# Hyperfine constants from a fine-structure splitting

**Student:** The hyperfine constant depends on the nuclear moment, the doublet splitting on spin–orbit coupling. Why should one give the other?

**Lecturer:** Both measure the electron's amplitude near the nucleus, so we can eliminate that amplitude. The premises are:

1. One electron with $l\ge1$ moves in a central field outside closed shells. The nucleus is a fixed point charge with moment $\boldsymbol\mu=g_I\mu_N\mathbf I$, treated to first order.
2. In an inner region $V=-Z/r$, and the binding energy can be dropped. Both effects arise there, so their integrals may be extended to infinity. The region's share of the norm is neglected.
3. At its outer edge the motion is nonrelativistic. Beyond it, both levels obey the same Schrödinger equation.
4. The splitting is kept to first order in the phase difference of the two levels, with one common inner amplitude $N$.

I use Hartree atomic units, so $c=1/\alpha$, and dimensionless angular momenta. The hyperfine operator is $A_j\,\mathbf I\cdot\mathbf J$, and $\delta E=E_{l+1/2}-E_{l-1/2}$.

## The hyperfine integral

**Student:** Then start with Dirac, not with a correction pasted on afterwards.

**Lecturer:** Write $\psi=\frac1r\,(P\,\Omega_\kappa,\ iQ\,\Omega_{-\kappa})$, where $(\boldsymbol\sigma\cdot\mathbf L+1)\Omega_\kappa=-\kappa\Omega_\kappa$ and $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$. Here $\kappa=l$ for $j=l-\frac12$ and $\kappa=-(l+1)$ for $j=l+\frac12$.

The nuclear vector potential is $\alpha^2\boldsymbol\mu\times\mathbf r/r^3$. For electron charge $-1$ the perturbation is therefore
$$H'=\alpha\,\boldsymbol\mu\cdot\frac{\mathbf r\times\boldsymbol\alpha}{r^3}.$$
Within one $j$, the projection theorem replaces a vector $\mathbf V$ by $\mathbf J\langle\mathbf J\cdot\mathbf V\rangle/[j(j+1)]$.

**Student:** And the angular part of $\mathbf J\cdot(\mathbf r\times\boldsymbol\alpha)$?

**Lecturer:** The matrix $\boldsymbol\alpha$ has $\boldsymbol\sigma$ in its off-diagonal blocks. Since $\mathbf L\cdot\mathbf r=0$, we have $\boldsymbol\sigma\cdot(\mathbf L\times\mathbf r)=-i(\boldsymbol\sigma\cdot\mathbf L)(\boldsymbol\sigma\cdot\mathbf r)$. Also $\frac12\boldsymbol\sigma\cdot(\mathbf r\times\boldsymbol\sigma)=-i\boldsymbol\sigma\cdot\mathbf r$. Adding them,
$$\mathbf J\cdot(\mathbf r\times\boldsymbol\sigma)=-i(\boldsymbol\sigma\cdot\mathbf L+1)\,\boldsymbol\sigma\cdot\mathbf r .$$
Each of the two cross terms between $P$ and $Q$ gives $\kappa\,rPQ$. With $\mu_N=m/(2m_p)$ in these units,
$$A_j=\alpha g_I\frac{m}{m_p}\frac{\kappa R_j}{j(j+1)},\qquad R_j=\int_0^\infty\frac{PQ}{r^2}\,dr .$$

## The inner wave function

**Lecturer:** Use $\boldsymbol\sigma\cdot\mathbf p=-i\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$ in the Dirac equation. With $V=-Z/r$ and total energy $c^2$,
$$P'+\frac{\kappa}{r}P=\left(2c+\frac{Z\alpha}{r}\right)Q,\qquad Q'-\frac{\kappa}{r}Q=-\frac{Z\alpha}{r}P .$$
The second equation gives $P=(\kappa Q-rQ')/(Z\alpha)$. Inserting this in the first gives
$$r^2Q''+rQ'+(2Zr-\rho^2)Q=0,\qquad \rho=\sqrt{(j+\tfrac12)^2-(Z\alpha)^2}.$$
With $x=\sqrt{8Zr}$ this is Bessel's equation of order $2\rho$. The regular solution is
$$Q=NZ\alpha\,J_{2\rho}(x),\qquad P=N\left[\kappa J_{2\rho}(x)-\tfrac x2J_{2\rho}'(x)\right].$$

**Student:** You kept the same $N$ for each $j$ and for the nonrelativistic case. Isn't that where a factor could hide?

**Lecturer:** Check the outer edge, where $x\gg1$:
$$P\to N\sqrt{\frac{x}{2\pi}}\,\sin\left(x-\pi\rho-\frac\pi4\right).$$
The amplitude contains no $\rho$. Equal outer amplitudes, which premise 4 requires, therefore mean equal $N$.

Now $r^{-2}dr=16Z\,x^{-3}dx$. Integration by parts gives $\int J_{2\rho}J'_{2\rho}x^{-2}dx=\int J_{2\rho}^2x^{-3}dx$, with no boundary term if $\rho>\frac12$. The standard integral $\int_0^\infty J_\nu^2x^{-3}dx=1/[4\nu(\nu^2-1)]$, for $\nu>1$, then yields
$$R_j=Z^2\alpha N^2\,\frac{2\kappa-1}{\rho(4\rho^2-1)} .$$

**Student:** I want to see $\langle r^{-3}\rangle$ appear.

**Lecturer:** For $Z\alpha\to0$ at fixed $x$, the Bessel recurrences give $P=\pm N\frac x2J_{2l+1}(x)$. The same standard integral gives
$$\langle r^{-3}\rangle=\frac{2Z^2N^2}{l(l+1)(2l+1)} .$$
In that limit $\rho\to|\kappa|$, and for both signs of $\kappa$
$$\kappa R_j\to\frac{Z^2\alpha N^2}{2l+1}=\frac\alpha2\,l(l+1)\langle r^{-3}\rangle .$$
Dividing the full $\kappa R_j$ by this limit defines
$$F_j=\frac{(2l+1)\kappa(2\kappa-1)}{\rho(4\rho^2-1)}=\frac{4j(j+\frac12)(j+1)}{\rho(4\rho^2-1)} .$$
The last step holds for both levels: with $k=j+\frac12$, each numerator equals $k(4k^2-1)$. Hence
$$A_j=\frac{\alpha^2}{2}g_I\frac{m}{m_p}\frac{l(l+1)}{j(j+1)}\langle r^{-3}\rangle F_j. \tag{1}$$

## The doublet splitting

**Student:** Fine structure is an energy difference. Your inner solution was found at a fixed energy. How can it know the splitting?

**Lecturer:** Through its phase. Let $\rho_\pm$ belong to $j=l\pm\frac12$, and reverse the sign of $P_+$, so that the two functions coincide as $Z\alpha\to0$. Their phases then differ by
$$\varphi_+-\varphi_-=-\pi\Delta,\qquad \Delta=\rho_+-\rho_--1 .$$
Outside, let $u_\pm$ be the two decaying Schrödinger functions. Their equations give
$$\frac{d}{dr}(u_+u_-'-u_+'u_-)=2\,\delta E\,u_+u_- .$$
Integrate from the edge to infinity. To leading order $\int u_+u_-dr=1$, so minus the Wronskian at the edge equals $2\,\delta E$. Since $dx/dr=4Z/x$, that Wronskian is
$$\frac{2ZN^2}{\pi}\sin(\varphi_+-\varphi_-)=-\frac{2ZN^2}{\pi}\sin\pi\Delta .$$
Thus $\delta E=(ZN^2/\pi)\sin\pi\Delta$, which to first order in the phase difference is
$$\delta E=ZN^2\Delta .$$

**Student:** Convince me that the factor is right.

**Lecturer:** Take a one-electron ion with large $n$. There $\langle r^{-3}\rangle=2Z^3/[n^3l(l+1)(2l+1)]$, so $N^2=Z/n^3$ and we predict $\delta E=Z^2\Delta/n^3$. The Dirac–Coulomb levels replace $n$ by $n-(j+\frac12)+\rho$ in $-Z^2/(2n^2)$, to leading order in $1/n$. Their difference is the same.

Now compare with ordinary spin–orbit coupling, $\frac{\alpha^2}{2}\frac1r\frac{dV}{dr}\,\mathbf l\cdot\mathbf s$. The two values of $\mathbf l\cdot\mathbf s$ differ by $l+\frac12$, so in the unscreened field
$$\delta E_0=\frac{\alpha^2}{2}Z\left(l+\tfrac12\right)\langle r^{-3}\rangle=ZN^2\frac{(Z\alpha)^2}{2l(l+1)} .$$
The relativistic factor is the ratio
$$H=\frac{\delta E}{\delta E_0}=\frac{2l(l+1)(\rho_+-\rho_--1)}{(Z\alpha)^2}.$$

**Student:** But inner electrons screen the nucleus.

**Lecturer:** That needs a fifth premise. Define $Z_i$ by $\langle r^{-1}dV/dr\rangle=Z_i\langle r^{-3}\rangle$ with the nonrelativistic function, and keep $F_j$ and $H$ from the unscreened nuclear field. Then
$$\delta E=\frac{\alpha^2}{2}Z_i\left(l+\tfrac12\right)\langle r^{-3}\rangle H. \tag{2}$$
Dividing (1) by (2) removes $\langle r^{-3}\rangle$:
$$\boxed{A_j=g_I\frac{m}{m_p}\,\frac{l(l+1)}{Z_i(l+\frac12)\,j(j+1)}\,\frac{F_j}{H}\,\delta E}$$
Every factor multiplying $\delta E$ is dimensionless, so the relation holds in any energy unit. For $Z\alpha\to0$ both $F_j$ and $H$ tend to 1.

## A 6p doublet at the nuclear charge of thallium

**Student:** Do the relativistic factors matter, or do they cancel in the ratio?

**Lecturer:** Take a model atom with one 6p electron and $Z=$ 81, the nuclear charge number of thallium. I assume $\delta E=$ 1 eV, $Z_i=$ 77 and $g_I=$ 3.3. The results belong to this model.

Here $Z\alpha=$ 0.5911, $\rho_-=$ 0.8066 and $\rho_+=$ 1.911. Both exceed $\frac12$, as the integral requires. The splitting factor is $H=$ 1.191, and the boxed relation gives:

| Level | $F_j$ | $A_j/h$ with $F_j=H=1$ (GHz) | $A_j/h$ with both factors (GHz) |
|---|---:|---:|---:|
| $j=\frac12$ | 2.321 | 10.0 | 19.5 |
| $j=\frac32$ | 1.154 | 2.01 | 1.94 |

**Student:** So they don't cancel. But you replaced a sine by its argument.

**Lecturer:** In this model $\sin(\pi\Delta)/(\pi\Delta)=$ 0.9823, which shows the size of that step. The ratio $A_{1/2}/A_{3/2}$ doesn't contain $H$, $Z_i$, $g_I$ or $\delta E$. It is 5 without the relativistic factors and 10.1 with them.

The plot below shows the three relativistic factors for a p electron, $l=1$, in the unscreened nuclear field as $Z$ varies. $F_{3/2}$ and $H$ stay close together, so they nearly cancel in $A_{3/2}$, whereas $F_{1/2}$ rises well above $H$ in heavy atoms. At the marked charge of the model atom, $F_{1/2}/H$ is 1.95 and $F_{3/2}/H$ is 0.969.

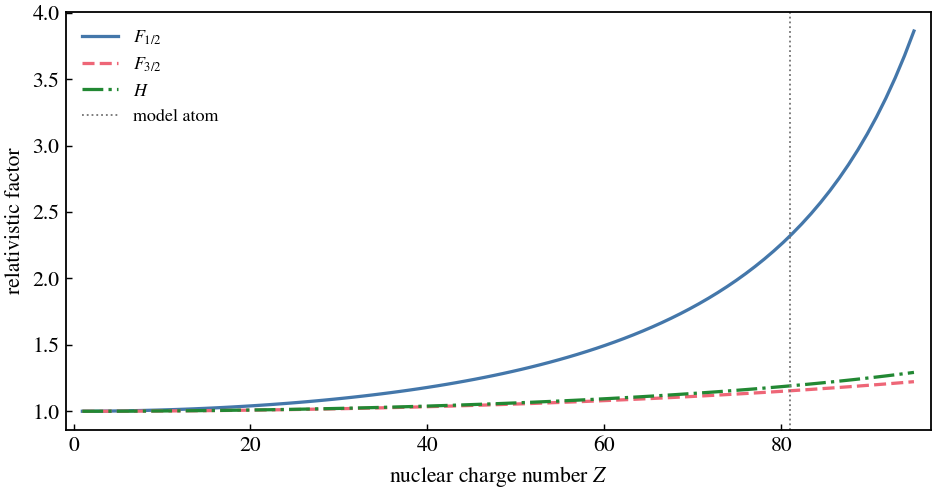

